# Choosing a barrier that separates H from D

A solid is to let hydrogen atoms hop between sites at 120 K while holding deuterium back. Model each hop by a one-dimensional cosine barrier of height $V_0$ and length $d$, without friction. The hopping rate contains the factor $e^{-S/\hbar}$, where $S$ is the action of the dominant imaginary-time path.

The design needs $S_H/\hbar\le30$ and $(S_D-S_H)/\hbar\ge8$.

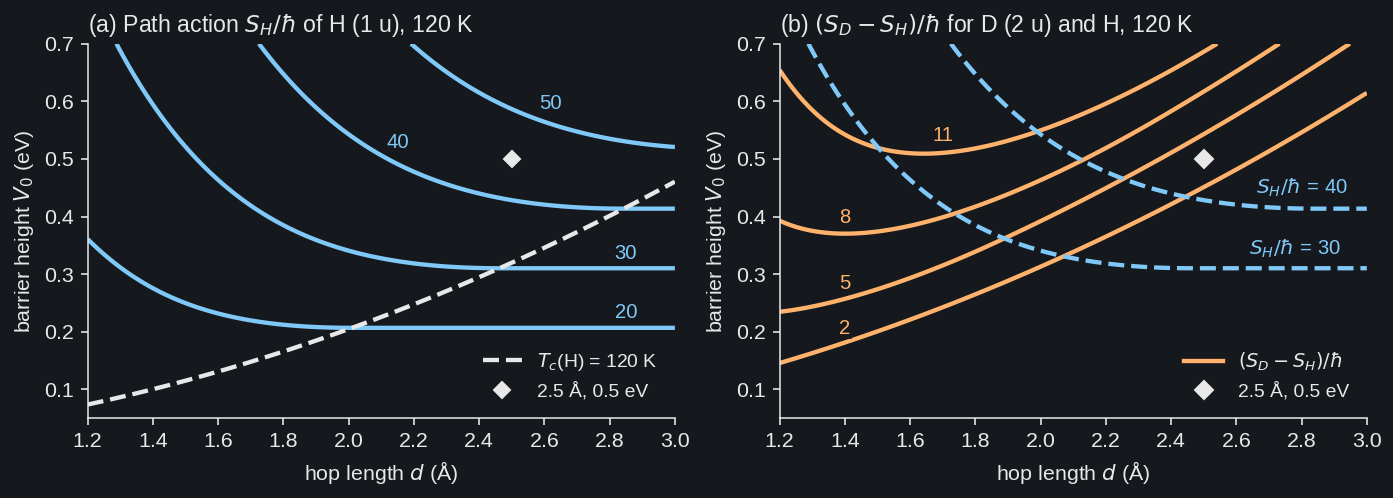

1. Find the longest permitted hop and its barrier height.
2. At this design, compare each isotope's exponent with the classical value $V_0/k_BT$ ($k_BT=0.01034$ eV). Which isotope's exponent does tunnelling lower more?
3. Suppose $d$ must be 2.6 Å, with $V_0$ readjusted to keep $S_H/\hbar=30$. What separation remains?

## Worked solution

**1.** In panel (b), the permitted region lies on or below the dashed blue 30 line and on or above the orange 8 line. It narrows to a tip on the right, where the two lines cross: $d\approx1.74$ Å, $V_0\approx0.40$ eV.

**2.** The classical exponent is $0.40/0.01034\approx39$. At the crossing, H has 30 and D has $30+8=38$. Tunnelling lowers hydrogen's exponent by about 9 and deuterium's by only about 1, and this difference is what separates them. This part of the rate ratio is $e^8\approx3000$; the full ratio also contains prefactors and the zero-point motion in the wells.

**3.** Follow the 30 contour in panel (a) to 2.6 Å. It is flat there and lies below the white dashed line, so 120 K is above hydrogen's crossover temperature $T_c$. The dominant path rests at the barrier top, and its action, $S/\hbar=V_0/k_BT$, contains no mass. Since $T_c\propto1/\sqrt m$, deuterium is above its crossover too. Both exponents are 30, their difference is zero, and the factor of 3000 has become 1.

Choose the short hop: 1.74 Å with a barrier of 0.40 eV. The long hop has a lower barrier and the same hydrogen exponent, but its exponent no longer distinguishes the isotopes.